\section*{Which probe pitch responds most to RA, and can added Cu fit the stack to my probe?}

I find the resistance-area product RA of unpatterned tunnel-junction stacks with four equally spaced probes on the top electrode. At which pitch does the reading change most when RA changes by a small fraction? My probe has a fixed pitch, and I can thicken the top electrode with Cu. Does it pay to choose the Cu thickness so that the best pitch equals mine?

\section*{Answer}

For given sheet resistances $R_T$ (top) and $R_B$ (bottom), the best pitch is $x=z_*L$ with $L=\sqrt{\mathrm{RA}/(R_T+R_B)}$ and $z_*=$ 1.08. Added Cu can bring this pitch to yours if yours lies between the best pitch without Cu and $z_*\sqrt{\mathrm{RA}/R_B}$, but that match does not give the largest response at your pitch. The six problems below derive both statements.

\textbf{Premises.} Both electrodes are wide, uniform, isotropic sheets, and each potential is constant through the thickness of its sheet. The barrier is ohmic: its current density is the potential difference across it divided by RA. The probes are points in a line on the top sheet, far from any edge.

\subsection*{Problem 1: one current probe}

A current $I$ enters the top sheet at $r=0$ and leaves symmetrically at a great distance. Find the top potential $V_T(r)$.

\textbf{Solution.} The current per unit width in each sheet is $-\nabla V/R$, with that sheet's $V$ and $R$. What the top sheet loses through the barrier, the bottom sheet gains:
\begin{equation}
\nabla^2V_T=\frac{R_T}{\mathrm{RA}}(V_T-V_B)-R_TI\,\delta^2(\mathbf r),\qquad
\nabla^2V_B=-\frac{R_B}{\mathrm{RA}}(V_T-V_B).
\end{equation}
Two combinations decouple, $u=V_T-V_B$ and $w=R_BV_T+R_TV_B$:
\begin{equation}
\nabla^2u=\frac{u}{L^2}-R_TI\,\delta^2(\mathbf r),\qquad
\nabla^2w=-R_TR_BI\,\delta^2(\mathbf r).
\end{equation}
With $u\to0$ far away, the symmetric solutions are
\begin{equation}
u=\frac{R_TI}{2\pi}K_0\!\left(\frac rL\right),\qquad
w=-\frac{R_TR_BI}{2\pi}\ln\frac r{r_0},
\end{equation}
where $K_n$ is the modified Bessel function of the second kind and $r_0$ sets the zero of potential. Since $w+R_Tu=(R_T+R_B)V_T$,
\begin{equation}
V_T(r)=\frac{I}{2\pi(R_T+R_B)}\left[R_T^2K_0\!\left(\frac rL\right)-R_TR_B\ln\frac r{r_0}\right].
\label{eq:VT}
\end{equation}

\subsection*{Problem 2: four probes}

The probes stand at pitch $x$. Current enters at probe 1 and leaves at probe 4; the voltage is that of probe 2 minus that of probe 3. Find $R=V/I$.

\textbf{Solution.} Superpose a source $I$ at probe 1 and a source $-I$ at probe 4. Probe 2 is at distance $x$ from the first and $2x$ from the second; for probe 3 the distances are exchanged. Hence $V=2[V_T(x)-V_T(2x)]$, in which $r_0$ cancels:
\begin{equation}
R=\frac{1}{\pi(R_T+R_B)}\left\{R_T^2\left[K_0\!\left(\frac xL\right)-K_0\!\left(\frac{2x}L\right)\right]+R_TR_B\ln2\right\}.
\label{eq:R}
\end{equation}

\subsection*{Problem 3: response to RA}

Find the first-order change of $R$ when RA changes by a small fraction at fixed $R_T$, $R_B$ and $x$.

\textbf{Solution.} Let $z=x/L$. Because $L\propto\mathrm{RA}^{1/2}$, we have $\partial z/\partial\ln\mathrm{RA}=-z/2$. With $K_0'=-K_1$, equation \eqref{eq:R} gives
\begin{equation}
D\equiv\frac{\partial R}{\partial\ln\mathrm{RA}}=\frac{R_T^2}{2\pi(R_T+R_B)}\,S(z),\qquad
S(z)=zK_1(z)-2zK_1(2z).
\label{eq:D}
\end{equation}
The change is $\delta R=D\,\delta\mathrm{RA}/\mathrm{RA}$. The function $zK_1(z)$ has the derivative $-zK_0(z)<0$, so it falls with $z$ and $S(z)>0$. The size of the change is therefore largest where $S$ is largest.

\subsection*{Problem 4: the best pitch}

Show that $S$ has a single maximum, and locate it.

\textbf{Solution.} Differentiating each term of $S$ gives
\begin{equation}
S'(z)=z\left[4K_0(2z)-K_0(z)\right].
\end{equation}
A stationary point thus requires
\begin{equation}
K_0\!\left(\frac xL\right)=4K_0\!\left(\frac{2x}L\right).
\label{eq:best}
\end{equation}
To count the roots, take $q(z)=4K_0(2z)/K_0(z)$ and $g(z)=zK_1(z)/K_0(z)$. Then
\begin{equation}
z\frac{d\ln q}{dz}=g(z)-g(2z),\qquad
g'(z)=z\left[\frac{K_1(z)^2}{K_0(z)^2}-1\right].
\end{equation}
The representation $K_n(z)=\int_0^\infty e^{-z\cosh t}\cosh(nt)\,dt$ shows that $K_1>K_0$. So $g$ rises and $q$ falls. As $z\to0$, $K_0(z)\simeq-\ln z$ and $q\to4$. As $z\to\infty$, $K_0(z)\simeq\sqrt{\pi/(2z)}\,e^{-z}$ and $q\to0$. Hence $q=1$ at one point $z_*$, with $S'>0$ below it and $S'<0$ above it. This is the global maximum. Numerically,
\begin{equation}
z_*=1.077,\qquad S(z_*)=0.3235.
\end{equation}

\subsection*{Problem 5: moving the best pitch with Cu}

A model stack has assumed values RA $=$ 100 $\Omega\,\mu$m$^2$, $R_B=$ 5 $\Omega$ per square, and a top sheet resistance without Cu of $R_0=$ 50 $\Omega$ per square. A Cu layer of thickness $t$ is added on top, with an assumed resistivity $\rho=$ 40 $\Omega\,$nm that does not depend on $t$. How does the best pitch move?

\textbf{Solution.} The Cu conducts in parallel with the original top electrode:
\begin{equation}
\frac1{R_T}=\frac1{R_0}+\frac t\rho,\qquad
x_*(t)=z_*\sqrt{\frac{\mathrm{RA}}{R_T(t)+R_B}}.
\label{eq:Cu}
\end{equation}
More Cu lowers $R_T$ and lengthens $L$; less Cu shortens it. For the model stack:

\begin{center}
\begin{tabular}{cccc}
$t$ (nm) & $R_T$ ($\Omega$ per square) & $L$ ($\mu$m) & $x_*$ ($\mu$m)\\ \hline
0 & 50 & 1.35 & 1.45\\
5 & 6.90 & 2.90 & 3.12\\
20 & 1.92 & 3.80 & 4.09
\end{tabular}
\end{center}

As $t$ grows without limit, $R_T\to0$ and $x_*$ approaches $z_*\sqrt{\mathrm{RA}/R_B}=$ 4.82 $\mu$m. Added Cu can therefore match any pitch between 1.45 $\mu$m and this bound.

\subsection*{Problem 6: a probe of fixed pitch}

The probe has the pitch $p=$ 3 $\mu$m. Which Cu thickness makes it the best pitch of the model stack, and does this raise the response?

\textbf{Solution.} Setting $x_*=p$ in equation \eqref{eq:Cu} gives
\begin{equation}
R_T=\frac{\mathrm{RA}\,z_*^2}{p^2}-R_B,\qquad
t=\rho\left(\frac1{R_T}-\frac1{R_0}\right).
\end{equation}
The result is $R_T=$ 7.89 $\Omega$ per square and $t=$ 4.27 nm. From equation \eqref{eq:D}, $D=$ 0.248 $\Omega$, so a change of RA by 1\,\% shifts the reading by 2.48 m$\Omega$ to first order.

Without Cu, the same probe on the same model stack has $D=$ 1.44 $\Omega$, which is 5.80 times as large. The match has lowered the response. The reason is the prefactor in equation \eqref{eq:D}, which depends on $R_T$. At fixed pitch,
\begin{equation}
\left.\frac{\partial\ln D}{\partial R_T}\right|_{x}
=\frac{R_T+2R_B}{R_T(R_T+R_B)}+\frac{z\,S'(z)}{2(R_T+R_B)\,S(z)}.
\end{equation}
At the match $S'(z_*)=0$, and the remaining term is positive. Slightly thinner Cu, which raises $R_T$, then gives a larger response at the same pitch.

The response $D$ is plotted on a logarithmic scale against the pitch $x$ for the model stack without Cu and with the matching Cu thickness $t=$ 4.27 nm, with RA $=$ 100 $\Omega\,\mu$m$^2$, $R_B=$ 5 $\Omega$ per square and $R_0=$ 50 $\Omega$ per square held fixed. The matching Cu puts the maximum at the pitch of the probe, but the curve without Cu is higher there, even though it is already past its own maximum.

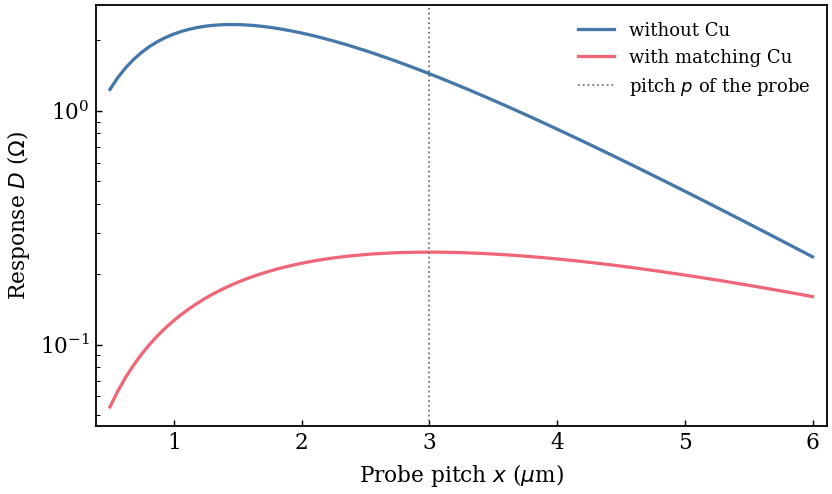

So there are two separate questions. For a finished stack, with $R_T$ and $R_B$ fixed, choose the pitch by equation \eqref{eq:best}: $x=$ 1.08$\,L$. For a fixed probe and an adjustable Cu layer, maximize the whole of $D$ over $t$, including its prefactor. In the model stack, Cu added to reach the match costs absolute response.